Worst wafer-backside gap in series with a dielectric

1. Geometry and premises

A conducting wafer faces a chuck across a gas-filled gap of width d. The chuck is a dielectric layer of thickness t and relative permittivity εr on a buried electrode. A voltage of magnitude V is applied between wafer and electrode. The ignition voltage V_b(d) is the lowest V at which the gap ignites. The worst gap is the d that minimises V_b at fixed gas pressure p, t and εr.

P1. Wafer, gap, dielectric and electrode are plane, parallel and laterally unbounded. Wafer and electrode are equipotentials.

P2. The dielectric is linear, homogeneous, non-conducting and uncharged, both in its volume and on its face toward the gas. The gas has relative permittivity 1. The charge that avalanches produce before ignition is left out of the field.

P3. The voltage is quasi-static: the field is electrostatic and stays constant over many successive avalanches.

P4. An electron makes α ionisations per unit length of drift. In a field of magnitude E > 0,

α/p = A exp(−Bp/E),

with positive constants A and B. The gas temperature is uniform and fixed, and A and B refer to it.

P5. Every electron in the gas reaches the anode and every ion reaches the cathode. Each ion releases on average γ electrons there, with γ > 0 independent of E and d. The cathode is the wafer or the dielectric face, according to polarity, and γ belongs to that surface. Apart from a seed electron there is no other source of charge.

P6. The gap ignites when the sequence of avalanches started by the seed no longer dies out.

All results below hold under P1–P6.

Conventions. Fields and voltages are magnitudes. The letter e is the base of the natural logarithm. A prime means a derivative with respect to d. W is the principal branch of the Lambert function: for z ≥ 0, W(z) is the root w ≥ 0 of w exp(w) = z. This root exists and is unique, because w exp(w) starts at 0, has the positive derivative (1 + w) exp(w) and grows without bound.

2. Field in the gap

Neither layer holds charge (P2), so by Gauss's law and P1 the field is uniform in each. Call it E in the gas and E_d in the dielectric. The interface carries no free charge, so the normal displacement is continuous:

ε₀E = ε₀εr E_d, hence E_d = E/εr.

By P3 the voltage is the line integral of the field across both layers:

V = Ed + E_d t = E(d + s), with s = t/εr.   (1)

The dielectric thus takes the same voltage as an extra gas layer of width s, but contributes no ionisation. The gas takes the fraction d/(d + s) of V and the dielectric the fraction s/(d + s).

3. Ignition criterion

Let x be the distance from the cathode and n(x) the mean number of electrons that descend from one electron released at x = 0. By P4 and P5, n grows by αn per unit length. The field is uniform, so α is constant and

n(x) = exp(αx).

Each ionisation leaves one ion. The number of ions made in the gap is

∫₀ᵈ α exp(αx) dx = exp(αd) − 1.

All of them reach the cathode (P5). One starting electron is therefore followed by

M = γ[exp(αd) − 1]

new starting electrons. Generation k has Mᵏ of them, and this sequence tends to zero for M < 1 and does not for M ≥ 1. By P6 the threshold is M = 1, that is exp(αd) = 1 + 1/γ. Taking the logarithm gives the Townsend criterion

αd = L, with L = ln(1 + 1/γ) > 0.   (2)

M rises with α, α rises with E, and E rises with V by (1). The gap therefore ignites at every voltage at or above the one that satisfies (2).

4. Ignition voltage as a function of the gap

Insert P4 into (2):

Apd exp(−Bp/E) = L.

Define the length

d_c = L/(Ap).

The criterion then reads exp(Bp/E) = d/d_c. Its left side exceeds 1 at any finite field. For d ≤ d_c there is consequently no solution: α stays below Ap, so αd stays below L, and the gap does not ignite at any voltage.

For d > d_c take the logarithm and solve for the field:

E_b(d) = Bp/ln(d/d_c).   (3)

Multiply by d + s, according to (1):

V_b(d) = Bp(d + s)/ln(d/d_c) = B(pd + ps)/ln(Apd/L).   (4)

For s = 0 this is Paschen's law, a function of the product pd. For s > 0 the product ps enters as a second variable.

As d falls to d_c the logarithm tends to zero from above, and V_b diverges. As d → ∞ the numerator grows linearly and the denominator logarithmically, and V_b diverges again. V_b is continuous in between, so it has a minimum at a finite d > d_c.

5. Condition for the minimum

Write ℓ = ln(d/d_c), so that ℓ′ = 1/d. The quotient rule applied to (4) gives

V_b′ = Bp[ℓ − (d + s)/d]/ℓ² = Bp g(d)/ℓ²,   (5)

where

g(d) = ln(d/d_c) − 1 − s/d.

The factor Bp/ℓ² is positive, so V_b′ has the sign of g. Three properties of g fix that sign:

(a) g(d_c) = −1 − s/d_c < 0.
(b) g′ = 1/d + s/d² > 0.
(c) g → ∞ as d → ∞.

Hence g has a single zero, d_m. V_b falls for d_c < d < d_m and rises for d > d_m, so d_m is the global minimum and is the worst gap. It satisfies

ln(d_m/d_c) = 1 + s/d_m.   (6)

For a bare gap, s = 0, equation (6) gives d_m = e d_c, and (4) gives the voltage there. Denote this Paschen minimum by

d₀ = e d_c = eL/(Ap),   V₀ = Bp d₀ = eBL/A.   (7)

6. Solution with the Lambert function

Take s > 0 and set w = s/d_m. Since ln(d_m/d_c) = 1 + ln(d_m/d₀), equation (6) becomes ln(d_m/d₀) = w, or

d_m = d₀ exp(w).   (8)

Replace d_m by s/w and multiply both sides by w/d₀:

w exp(w) = z, with z = s/d₀ = Aps/(eL).   (9)

Here z > 0, so w = W(z) by the definition of W. The worst gap is

d_m = s/W(Aps/(eL)).   (10)

For the voltage, write the right side of (6) as (d_m + s)/d_m and insert it for the logarithm in (4). The factor d_m + s cancels:

V_m = V_b(d_m) = Bp d_m = Bps/W(Aps/(eL)).   (11)

Equations (10) and (11) are the result. V_m is the total voltage across gas and dielectric together. Below V_m no gap of any width ignites at the pressure p.

7. The gap at the minimum

By (6) the logarithm in (3) equals 1 + w at the worst gap. The field in the gas is therefore

E_m = Bp/(1 + w).   (12)

Multiplying by d_m and by s = w d_m gives the voltages across the two layers:

V_gas = V_m/(1 + w),   V_diel = V_m w/(1 + w).   (13)

Their sum is V_m, as (1) requires. From (7), (8) and (11),

V_m/V₀ = d_m/d₀ = exp(w).   (14)

The dielectric thus raises the worst gap and the lowest ignition voltage by the same factor. The gas voltage is V_gas = V₀ exp(w)/(1 + w). This exceeds V₀, because exp(w) > 1 + w for w > 0. At the worst gap the gas is therefore not at its own Paschen minimum. The reason is in (3): widening the gap beyond d₀ lowers the ignition field and with it the dielectric voltage sE_b in first order, while the gas voltage is stationary at d₀.

At d = d₀ the logarithm in (4) is 1, so V_b(d₀) = Bp(d₀ + s) = V₀ + Bps. The minimum is unique and lies at d_m > d₀, so V_m is below this value. Together with (14) this gives

V₀ < V_m < V₀ + Bps,   d₀ < d_m < d₀ + s.   (15)

Adding Bps, the dielectric voltage at ignition for d = d₀, to the Paschen minimum V₀ thus overestimates the voltage that all gaps withstand.

The width of the minimum follows from (5). Since g(d_m) = 0, the second derivative there is Bp g′(d_m)/ℓ². With g′(d_m) = (1 + w)/d_m and ℓ = 1 + w,

V_b″(d_m) = Bp/[(1 + w)d_m].

To second order in the relative displacement δ = (d − d_m)/d_m,

V_b = V_m{1 + δ²/[2(1 + w)]}.

8. Dependence on the parameters

Put y = exp(w), the common factor in (14). Equation (9) becomes

y ln y = z.   (16)

Differentiation gives (1 + ln y) ∂y/∂z = 1. With ln y = w and z = wy,

∂y/∂z = 1/(1 + w),   ∂ln y/∂ln z = w/(1 + w).   (17)

Dielectric. In V_m = V₀y the factor V₀ does not depend on s, and ∂z/∂s = 1/d₀. Hence

∂V_m/∂s = Bp/(1 + w) = E_m.

A thicker layer or a lower permittivity raises V_m.

Pressure. V₀ does not depend on p, while z is proportional to p and d₀ to 1/p. Hence

∂ln V_m/∂ln p = w/(1 + w),   ∂ln d_m/∂ln p = −1/(1 + w).   (18)

Raising the pressure narrows the worst gap. With a dielectric it also raises the lowest ignition voltage, which for a bare gap is independent of p.

Secondary emission. V₀ is proportional to L and z to 1/L, so ∂ln V_m/∂ln L = 1 − w/(1 + w) = 1/(1 + w). From (2), ∂L/∂ln γ = −1/(1 + γ). The chain rule gives

∂ln V_m/∂ln γ = −1/[(1 + w)(1 + γ)L].   (19)

Of the two polarities, the one whose cathode has the larger γ has the lower V_m.

Thin dielectric. For small z put y = 1 + η. Equation (16) becomes η + η²/2 − η³/6 + … = z. Insert η = z + az² + bz³ + … and compare powers. The z² terms give a + 1/2 = 0, and the z³ terms give b + a − 1/6 = 0. So a = −1/2, b = 2/3 and

V_m/V₀ = d_m/d₀ = 1 + z − z²/2 + 2z³/3 + O(z⁴).

The Paschen minimum (7) is recovered as s → 0. The first two terms are the upper bounds in (15).

9. Gaps that ignite at a given voltage

Apply a fixed voltage U and define the length λ = U/(Bp). By (4) the gap ignites when

ln(d/d_c) ≥ (d + s)/λ.

This inequality also excludes d ≤ d_c, where its left side is not positive. Exponentiate it and put u = d/λ:

u exp(−u) ≥ q, with q = (d_c/λ) exp(s/λ).   (20)

The left side has the derivative (1 − u) exp(−u). It rises from 0 to its maximum 1/e at u = 1 and then falls toward 0. The right side q falls as λ rises. At λ = d_m, equation (8) gives q = d_c/d₀ = 1/e. There are three cases.

U < V_m: q > 1/e, and no gap ignites.

U = V_m: q = 1/e, and the single gap with u = 1 ignites. This is d = λ, which reproduces V_m = Bp d_m.

U > V_m: q < 1/e, and u exp(−u) = q has two roots u₁ < 1 < u₂. The gaps that ignite fill the interval

λu₁ ≤ d ≤ λu₂.   (21)

Two ways of excluding ignition at the voltage U follow.

First, limit the gap to d ≤ d_max. If d_max ≤ d_c, no allowed gap ignites. If d_c < d_max < d_m, V_b is falling over the allowed gaps above d_c, so the worst allowed gap is d_max and the requirement is U < V_b(d_max). If d_max ≥ d_m, the requirement is U < V_m.

Second, thicken the dielectric until V_m > U. For U ≤ V₀ any t > 0 suffices, by (15). For U > V₀ the requirement is y > U/V₀. The function y ln y rises for y ≥ 1, so (16) turns this into s/d₀ > (U/V₀) ln(U/V₀). With d₀/V₀ = 1/(Bp) and t = εr s,

t > εr λ ln(U/V₀).   (22)

10. Illustration: helium above an aluminium nitride chuck

Take helium cooling gas at p = 50 Torr between a wafer and an aluminium nitride chuck. Represent the system by a model with these assumed round parameters:

gas: A = 3 cm⁻¹ Torr⁻¹ and B = 35 V cm⁻¹ Torr⁻¹;
cathode: γ = 0.01;
dielectric: εr = 9 and t = 1 mm.

All values below belong to this model, not to the real materials.

The basic quantities are

Ap = 15 mm⁻¹,
Bp = 175 V/mm,
L = 4.62,
s = 0.111 mm,
d_c = 0.308 mm.

By (7) the bare gap has its minimum at d₀ = 0.836 mm, with V₀ = 146.4 V. Equation (9) gives z = 0.133 and w = W(z) = 0.118. By (10) and (11) the worst gap and its ignition voltage are

d_m = 0.941 mm,   V_m = 164.7 V.

Both exceed the bare-gap values by the factor exp(w) = 1.125. By (12) the field in the gas is 157 V/mm. By (13) the gas takes 147.3 V and the dielectric 17.4 V. The upper bound in (15) is 165.8 V. The logarithmic sensitivities of V_m are 0.106 for the pressure, from (18), and −0.192 for γ, from (19).

Equation (4) gives, on the two sides of the minimum:

d = 0.4 mm: V_b = 340.8 V
d = 0.6 mm: V_b = 186.3 V
d = 2 mm: V_b = 197.4 V
d = 5 mm: V_b = 320.8 V

Now apply U = 300 V, which exceeds V_m. Then λ = 1.71 mm and q = 0.191. The roots of u exp(−u) = q are u₁ = 0.245 and u₂ = 2.61, so by (21) the gaps from 0.419 mm to 4.48 mm ignite.

Compared with a bare gap, the dielectric with s = 0.111 mm raises the ignition voltage (4) at every gap width and moves its minimum from d₀ = 0.836 mm to d_m = 0.941 mm, as the plot of V_b against d shows for the model gas at p = 50 Torr and γ = 0.01. Both curves rise steeply toward d_c on the narrow side and slowly on the wide side. The curve with the dielectric crosses the horizontal line U = 300 V at the two ends of the interval (21), and the gaps between these crossings ignite.

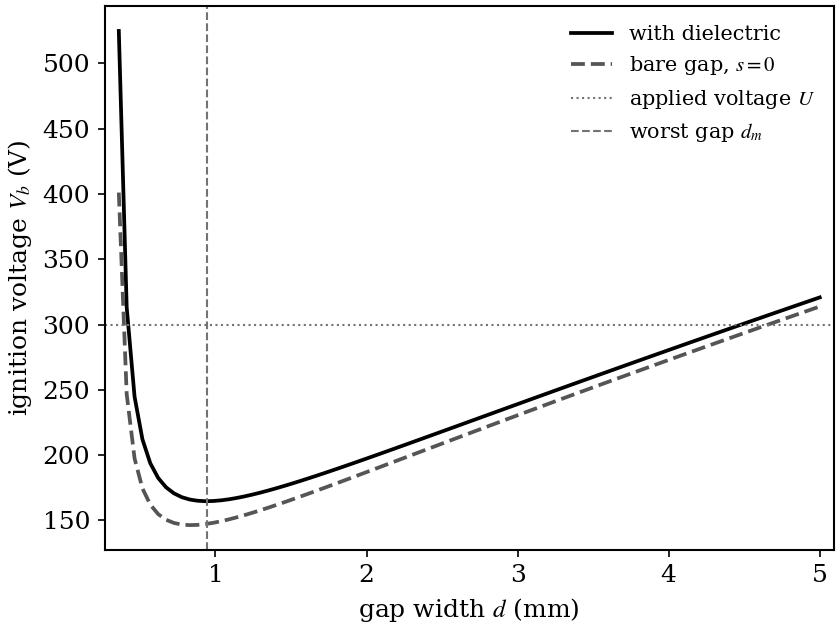

A seated wafer with an assumed gap of 0.02 mm lies below d_c and does not ignite. If the wafer is raised quasi-statically at the same pressure and voltage, ignition sets in when the gap reaches 0.419 mm. By (22), excluding ignition at every gap at this voltage requires a dielectric thicker than 11.1 mm. With the assumed thickness of 1 mm, the wafer passes through all gaps without ignition if the voltage is kept below V_m = 164.7 V.